HAIRPIN RESONATOR WITH A SHEATH: A WRONG DENSITY FORMULA AND ITS REPAIR

Aim: find the electron density nₑ from the vacuum resonance f₀ and the plasma resonance fᵣ of a hairpin. The attempt in section 2 is wrong. Section 5 gives the correct result.

1. Model and data

Premises (SI units):
• Two parallel, perfectly conducting wires of radius a, centre spacing D and length ℓ, shorted at one end and open at the other. End effects are omitted.
• Each wire carries a coaxial, electron-free sheath of radius b and relative permittivity 1. The radius is constant in time, and a ≤ b ≪ D.
• Outside the sheaths the electrons are uniform, cold, collisionless and unmagnetised. Ions of either sign are immobile. The response is linear.
• The mode is quasi-TEM: D ≪ ℓ and D ≪ c/(2πfₚ). The transverse field is treated as electrostatic, and the inductance keeps its vacuum value.

With e the elementary charge and mₑ the electron mass, the plasma frequency fₚ and the relative permittivity at frequency f are given by

nₑ = 4π²ε₀mₑfₚ²/e²,   ε(f) = 1 − fₚ²/f².   (1)

Capacitance. Put line charges ±λ on the wires. To leading order in b/D each wire has a radial field, λ/(2πε₀r) in its sheath and λ/(2πε₀εr) beyond. Integrate from r = a to r = D and add the two wires:

V = (λ/πε₀)[ln(b/a) + ln(D/b)/ε].

The capacitance per length is C′ = λ/V. In vacuum it is C₀′ = πε₀/ln(D/a). Define ε_eff = C′/C₀′. Sheath and plasma then add as capacitors in series:

1/ε_eff = s + (1 − s)/ε,   s = ln(b/a)/ln(D/a),   0 ≤ s < 1.   (2)

Resonance. The inductance per length is L′ = (μ₀/π) ln(D/a), so the wavenumber is k = 2πf√(L′C′) = (2πf/c)√ε_eff. The current varies as cos kz from the short at z = 0 and vanishes at the open end. The fundamental has kℓ = π/2. Hence f₀ = c/(4ℓ) and

fᵣ² = f₀²/ε_eff = f₀²[s + (1 − s)/ε].   (3)

Setting: a hairpin in an oxygen capacitive discharge, described by this model.
• Given: f₀ = 2.5 GHz, a = 0.05 mm, D = 3 mm, and an illustrative reading fᵣ = 2.8 GHz.
• Assumed: sheath radius b = 0.2 mm. The densities below are therefore those of the model.
• Derived: ℓ = 30.0 mm, b/D = 0.067, D/ℓ = 0.10, s = 0.339.

2. The attempt (WRONG)

The subscript w marks the results of this attempt.

Step A. Solve (3) for the permittivity:

ε = (1 − s)f₀²/(fᵣ² − s f₀²).   (4)

The reading gives ε = 0.722.

Step B. "The probe is built for f₀, so take the permittivity there":

ε = 1 − f_w²/f₀².   (wrong)

Step C. Equate the two and solve for the plasma frequency:

f_w² = f₀²(fᵣ² − f₀²)/(fᵣ² − s f₀²).   (W, wrong)

Step D. Insert the data: f_w = 1.32 GHz and, by (1), n_w = 2.15 × 10¹⁰ cm⁻³. Both values are wrong.

Formula (W) has the right dimensions, vanishes at fᵣ = f₀ and rises with fᵣ. These three checks do not expose it.

3. The symptom

A ceiling on the density. Since s < 1, the fraction in (W) is below 1 for every reading fᵣ > f₀. It tends to 1 as fᵣ → ∞. Thus f_w < f₀, and no reading, however high, returns a density above

n_c = 4π²ε₀mₑf₀²/e² = 7.75 × 10¹⁰ cm⁻³.

This bound is set by the length of the wires. Nothing in the premises ties the plasma density to that length.

A failed limit. Remove the sheath, s = 0. The line is now filled with uniform plasma, and its TEM wave obeys the cold-plasma dispersion relation

f² = fₚ² + (ck/2π)².

The ends still fix k = π/(2ℓ), so ck/2π = f₀ and

fᵣ² = f₀² + fₚ².   (5)

A resonance exists at every density. But (W) with s = 0 rearranges to

fᵣ² = f₀²/(1 − f_w²/f₀²),

which diverges at f_w = f₀ and has no real solution fᵣ beyond it.

Spot check: take fₚ = f₀ and s = 0. Equation (5) puts the resonance at √2 f₀ = 3.54 GHz. Fed with this reading, (W) returns f_w² = f₀²/2, half the density that was put in.

4. The faulty line

The fault is in step B. Steps C and D carry it forward.

In a field E ∝ exp(−iωt), with ω = 2πf, the electron displacement ξ obeys

−mₑω²ξ = −eE.

The polarisation is

P = −nₑeξ = −nₑe²E/(mₑω²),

and ε = 1 + P/(ε₀E) gives (1). The frequency in ε is thus that of the field acting on the electrons. At the plasma-loaded resonance this field oscillates at fᵣ. The frequency f₀ enters (3) as shorthand for c/(4ℓ); the loaded mode has no field at that frequency.

The value ε = 0.722 from step A is correct. It is ε(fᵣ), and step B mistook it for ε(f₀).

5. Mended derivation

Insert ε(fᵣ) in (3). The resonance frequency now stands on both sides:

fᵣ² = f₀²[s + (1 − s)/(1 − fₚ²/fᵣ²)].

Step A is unchanged, so

1 − fₚ²/fᵣ² = (1 − s)f₀²/(fᵣ² − s f₀²).

Subtract each side from 1. The terms s f₀² cancel in the numerator:

fₚ²/fᵣ² = (fᵣ² − f₀²)/(fᵣ² − s f₀²).

Result, under the premises of section 1:

fₚ² = fᵣ²(fᵣ² − f₀²)/(fᵣ² − s f₀²),   nₑ = 4π²ε₀mₑfₚ²/e².   (6)

Both symptoms are gone:
• At s = 0, (6) gives fₚ² = fᵣ² − f₀², which is (5).
• As fᵣ → ∞, fₚ/fᵣ → 1, so the density has no ceiling.

Branch. With x = fᵣ², (6) is the quadratic

G(x) = x² − (f₀² + fₚ²)x + s f₀²fₚ² = 0.

For fₚ > 0,

G(f₀²) = G(fₚ²) = −(1 − s)f₀²fₚ² < 0.

One root therefore lies below both f₀² and fₚ², and the other lies above both. A reading fᵣ > f₀ belongs to the upper root:

fᵣ² = ½{f₀² + fₚ² + √[(f₀² + fₚ²)² − 4s f₀²fₚ²]}.   (7)

On this branch fᵣ > fₚ, so ε(fᵣ) is positive even when ε(f₀) is negative.

6. Size of the error

Divide (W) by (6):

n_w/nₑ = f₀²/fᵣ².   (8)

The slip underestimates the density. For a given reading the ratio does not contain s, so it is independent of the assumed sheath radius.

In the setting:
• Correct: fₚ = 1.48 GHz, nₑ = 2.70 × 10¹⁰ cm⁻³. The quasi-TEM parameter is 2πfₚD/c = 0.093.
• Wrong: f_w = 1.32 GHz, n_w = 2.15 × 10¹⁰ cm⁻³, too low by 20.3 %.
• Back-substitution: by (7), a plasma of density n_w would resonate at 2.738 GHz, which is 62 MHz below the reading.

Other readings at the same s:

fᵣ (GHz) | nₑ (cm⁻³) | n_w (cm⁻³) | deficit (%)
2.6 | 9.21 × 10⁹ | 8.51 × 10⁹ | 7.54
2.8 | 2.70 × 10¹⁰ | 2.15 × 10¹⁰ | 20.3
3.2 | 6.24 × 10¹⁰ | 3.81 × 10¹⁰ | 39.0
3.6 | 9.95 × 10¹⁰ | 4.80 × 10¹⁰ | 51.8

Small shifts. Put fᵣ = f₀(1 + δ). To first order in δ, both (W) and (6) give 2δf₀²/(1 − s), so a first-order check misses the slip. The relative deficit is

1 − n_w/nₑ = 1 − (1 + δ)⁻² = 2δ − 3δ² + …

By (8) it stays below 5 % for readings up to 2.565 GHz.

Comparison with the sheath correction. Let n₀ be the density from (5), with the sheath ignored. Here n₀ = 1.97 × 10¹⁰ cm⁻³, and

nₑ/n₀ = fᵣ²/(fᵣ² − s f₀²) = 1.37,

n_w/n₀ = f₀²/(fᵣ² − s f₀²) = 1.09.

The slip removes 75 % of the correction nₑ − n₀. It removes all of it at fᵣ = f₀√(1 + s) = 2.89 GHz. For higher readings n_w < n₀ < nₑ, and (W) lies further from the correct density than the formula with no sheath at all.

The reading fᵣ is varied in the plot, which shows the three inferred densities at fixed f₀ = 2.5 GHz and s = 0.339. Close to f₀ the wrong density n_w follows the correct nₑ, but it then bends away, crosses n₀ at 2.89 GHz and stays below its ceiling n_c = 7.75 × 10¹⁰ cm⁻³. Both nₑ and n₀ rise through that ceiling.

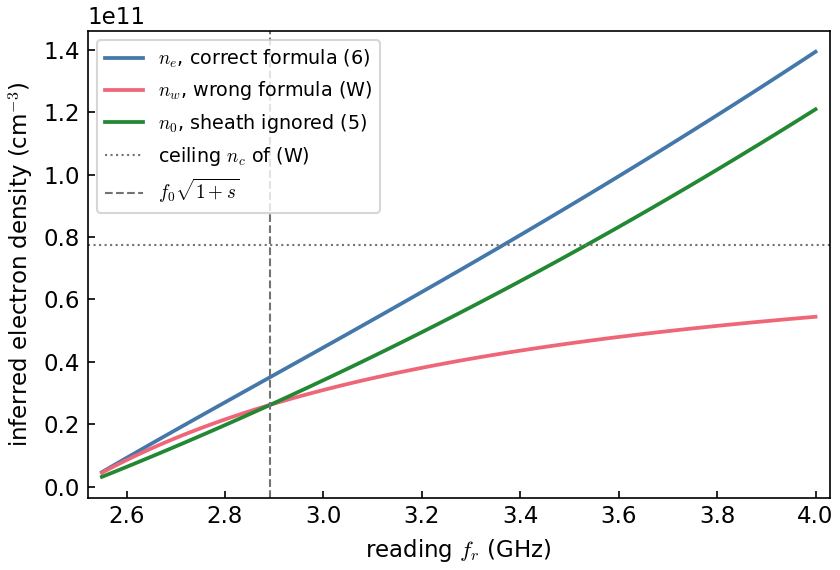

